\section*{The collisionless Simon--Hoh instability}

A plasma with magnetised electrons and unmagnetised ions can turn an equilibrium electric field into a growing wave. The derivation below finds when this happens and how fast the wave grows. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let $x$ point along the density gradient or against it, and let $y$ be the direction of propagation. The equilibrium is
\begin{equation}
\mathbf B=-B\,\hat{\mathbf z},\qquad \mathbf E_0=E_0\,\hat{\mathbf x},\qquad \frac{1}{n_0}\frac{dn_0}{dx}=\frac1L ,
\end{equation}
with uniform $B>0$, and with constants $E_0\neq0$ and $L$ that may have either sign. The premises are:
\begin{enumerate}
\item There are no collisions, ionisation or losses, and the wave is electrostatic and does not vary along $\mathbf B$.
\item Electrons have charge $-e$ and no inertia.
\item Ions have charge $+e$, mass $M$ and no pressure. The magnetic force on them is omitted. A steady force $-eE_0\hat{\mathbf x}$, unaffected by the wave, holds them at rest in equilibrium.
\item The plasma is quasineutral, so that both species have the same density $n$.
\end{enumerate}
The perturbations are small and have the form
\begin{equation}
\phi_1=\Phi\,e^{i(ky-\omega t)},\qquad n_1=n_0(x)\,N\,e^{i(ky-\omega t)},
\end{equation}
with real $k\neq0$ and constants $\Phi$ and $N$. A mode grows when $\gamma=\operatorname{Im}\omega>0$.

\subsection*{2. Electron response}

Without inertia, the forces on the electrons balance:
\begin{equation}
0=-en(\mathbf E+\mathbf v\times\mathbf B)-\nabla p .
\end{equation}
Taking the cross product with $\mathbf B$ gives the velocity perpendicular to $\mathbf B$,
\begin{equation}
\mathbf v=\frac{\mathbf E\times\mathbf B}{B^2}+\frac{\nabla p\times\mathbf B}{enB^2}.
\end{equation}

\textbf{Predict:} does the pressure term change the density?

It does not. Its flux is $\nabla p\times\mathbf B/(eB^2)$, and for uniform $\mathbf B$ the divergence of this flux is proportional to $\mathbf B\cdot(\nabla\times\nabla p)=0$. The $\mathbf E\times\mathbf B$ velocity is also divergence-free, because $\nabla\times\mathbf E=0$. Electron continuity therefore reduces to
\begin{equation}
\frac{\partial n}{\partial t}+\frac{\mathbf E\times\mathbf B}{B^2}\cdot\nabla n=0 .
\end{equation}
The equilibrium field gives the drift $v_E=E_0/B$ along $+y$. The wave field $-ik\phi_1\hat{\mathbf y}$ gives a velocity $ik\phi_1/B$ along $x$, which carries electrons up or down the density gradient. To first order,
\begin{equation}
-i(\omega-\omega_0)N+\frac{ik\Phi}{BL}=0,\qquad \omega_0=kv_E=\frac{kE_0}{B}.
\end{equation}
Let $T_e$ be a constant electron temperature in energy units, and define the electron diamagnetic frequency
\begin{equation}
\omega_*=\frac{kT_e}{eBL}.
\end{equation}
The electron response is then
\begin{equation}
N=\frac{\omega_*}{\omega-\omega_0}\,\frac{e\Phi}{T_e}.
\label{eq:el}
\end{equation}

\subsection*{3. Ion response}

Let $u$ be the amplitude of the ion velocity along $y$. Since $\phi_1$ does not depend on $x$, the wave exerts no force on the ions along $x$. Momentum and continuity give
\begin{equation}
-i\omega Mu=-ike\Phi,\qquad -i\omega N+iku=0 .
\end{equation}
Eliminating $u=ke\Phi/(M\omega)$ and writing $c_s^2=T_e/M$,
\begin{equation}
N=\frac{k^2c_s^2}{\omega^2}\,\frac{e\Phi}{T_e}.
\label{eq:ion}
\end{equation}

\subsection*{4. Dispersion relation}

\textbf{Predict:} which premise joins the two responses, and what degree will the equation for $\omega$ have?

Quasineutrality makes the two expressions for $N$ equal. For $\Phi\neq0$, equations \eqref{eq:el} and \eqref{eq:ion} give
\begin{equation}
\frac{\omega_*}{\omega-\omega_0}=\frac{k^2c_s^2}{\omega^2}.
\end{equation}
Clearing the denominators produces a quadratic,
\begin{equation}
\omega_*\omega^2-k^2c_s^2\,\omega+k^2c_s^2\,\omega_0=0 ,
\end{equation}
whose roots are
\begin{equation}
\omega=\frac{k^2c_s^2\pm\sqrt{k^2c_s^2\,(k^2c_s^2-4\omega_0\omega_*)}}{2\omega_*}.
\end{equation}
The coefficients are real, so complex roots form a conjugate pair, one member of which grows. Instability therefore requires a negative discriminant:
\begin{equation}
4\omega_0\omega_*>k^2c_s^2 .
\label{eq:crit}
\end{equation}
The growing root has
\begin{equation}
\omega_r=\frac{k^2c_s^2}{2\omega_*},\qquad
\gamma=\frac{|k|c_s}{2|\omega_*|}\sqrt{4\omega_0\omega_*-k^2c_s^2}.
\label{eq:growth}
\end{equation}

\subsection*{5. What the threshold depends on}

\textbf{Predict:} will a shorter wavelength or hotter electrons make criterion \eqref{eq:crit} easier to meet?

Insert the definitions:
\begin{equation}
\frac{4k^2E_0T_e}{eB^2L}>\frac{k^2T_e}{M}
\quad\Longrightarrow\quad
\frac{E_0}{L}>\frac{eB^2}{4M}.
\end{equation}
Both $k$ and $T_e$ cancel, so neither helps. The right-hand side is positive, so $E_0$ and $L$ must have the same sign. The electric field must point towards higher density, $\mathbf E_0\cdot\nabla n_0>0$, and must also be strong enough. For $L>0$ the critical field is
\begin{equation}
E_c=\frac{eB^2L}{4M}.
\end{equation}

The product of the conjugate roots is $|\omega|^2=k^2c_s^2\omega_0/\omega_*=k^2eE_0L/M$. Since $\gamma^2=|\omega|^2-\omega_r^2$ and $\omega_r=keBL/(2M)$, the growth rate for $L>0$ and $E_0>E_c$ is
\begin{equation}
\gamma=|k|\sqrt{\frac{eE_0L}{M}}\;\sqrt{1-\frac{E_c}{E_0}} .
\label{eq:compact}
\end{equation}
Far above threshold, $E_c/E_0\to0$ and
\begin{equation}
\gamma\to|k|c_s\sqrt{\frac{\omega_0}{\omega_*}}=|k|\sqrt{\frac{eE_0L}{M}} .
\label{eq:far}
\end{equation}

\subsection*{6. Why the wave grows}

\textbf{Predict:} far above threshold, do the density crests sit at maxima or minima of the potential?

In this limit $|\omega/\omega_0|=|k|c_s/\sqrt{\omega_0\omega_*}\to0$, and the electron response \eqref{eq:el} becomes
\begin{equation}
N\simeq-\frac{\omega_*}{\omega_0}\,\frac{e\Phi}{T_e}.
\end{equation}
Instability requires $\omega_*/\omega_0>0$, so the density crests sit at the potential minima. The wave field pushes positive ions towards these minima, where the density is already raised. The crests are reinforced, and the wave grows.

\subsection*{7. Illustration: spokes above a titanium HiPIMS target}

Consider a model of the plasma ring above the racetrack of a titanium target in high-power impulse magnetron sputtering (HiPIMS). Let $x$ point towards the target and $y$ run around the ring, with $\mathbf B$ parallel to the target surface. Neglecting the curvature of the ring, a pattern of $m$ spokes on a racetrack of radius $r$ has $k=m/r$.

The ions are taken as Ti$^+$, with $M=$ 47.867 amu. The assumed model parameters are $B=$ 0.03 T, $E_0=$ 1000 V/m, $L=$ 20 mm, $r=$ 15 mm and $T_e=$ 4 eV. With $E_0$ and $L$ both positive, the field and the density gradient point towards the target.

\textbf{Predict:} which of the patterns $m=2$ to $5$ are unstable, and which grows fastest?

The critical field is $E_c=$ 9.07 V/m for every $m$. The assumed field exceeds it, so all four patterns are unstable. For $m=3$ the ingredients are $c_s=$ 2.84 km/s, $\omega_0=$ 6670 ms$^{-1}$ and $\omega_*=$ 1330 ms$^{-1}$. Equation \eqref{eq:growth} then gives:

\begin{center}
\begin{tabular}{ccc}
$m$ & $\omega_r$ (ms$^{-1}$) & $\gamma$ (ms$^{-1}$)\\
\hline
2 & 80.6 & 843\\
3 & 121 & 1260\\
4 & 161 & 1690\\
5 & 202 & 2110
\end{tabular}
\end{center}

Because $\gamma\propto m$, the pattern with $m=5$ grows fastest of the four. The limit \eqref{eq:far} gives 1270 ms$^{-1}$ for $m=3$, and the ratio of the full growth rate to this limit is 0.995.

Letting $E_c/E_0\to0$ in equation \eqref{eq:compact} gives the limit \eqref{eq:far}, and the figure compares the two growth rates for $m=3$ as $E_0$ varies, with titanium ions and fixed $B=$ 0.03 T, $L=$ 20 mm and $r=$ 15 mm. The full growth rate is zero up to $E_c$, then rises steeply and approaches the limit from below. The limit itself shows no threshold.

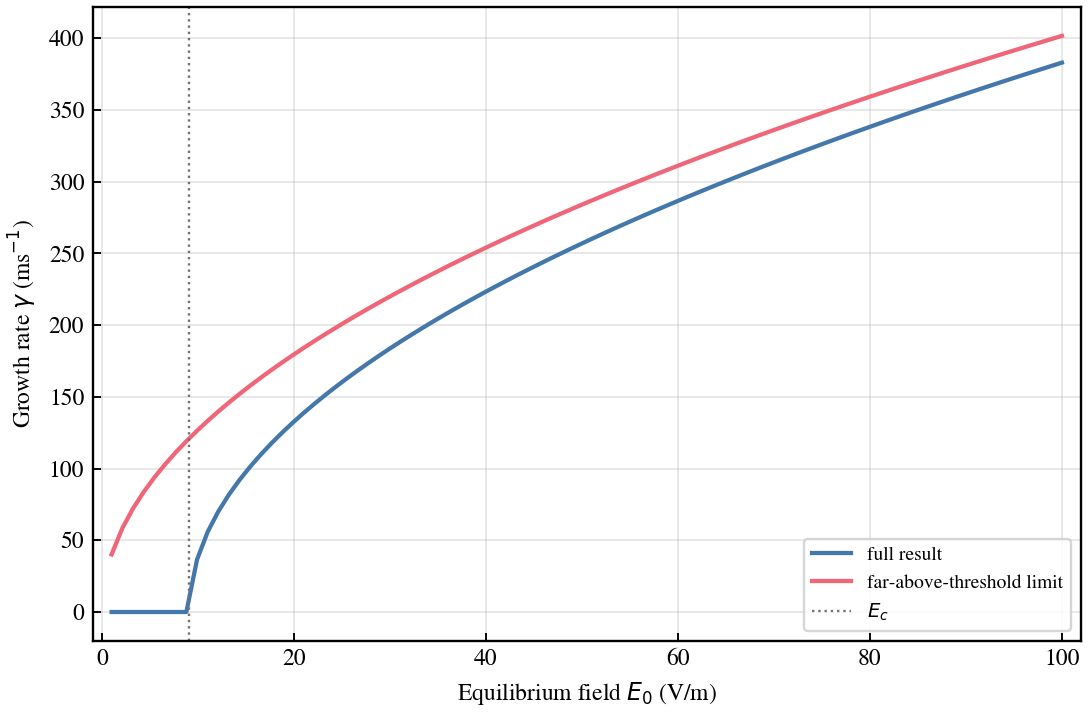

All four patterns move in the $\mathbf E_0\times\mathbf B$ direction at the same phase speed, $\omega_r/k=eBL/(2M)=$ 605 m/s. The electrons' $\mathbf E_0\times\mathbf B$ drift speed is $v_E=$ 33.3 km/s.

The omitted magnetic force on the ions can be compared with their inertia. In the linearised momentum equation, the ratio of inertia $M|\omega||u|$ to magnetic force $eB|u|$ is $M|\omega|/(eB)$. Its smallest value among the four patterns, at $m=2$, is 14.0.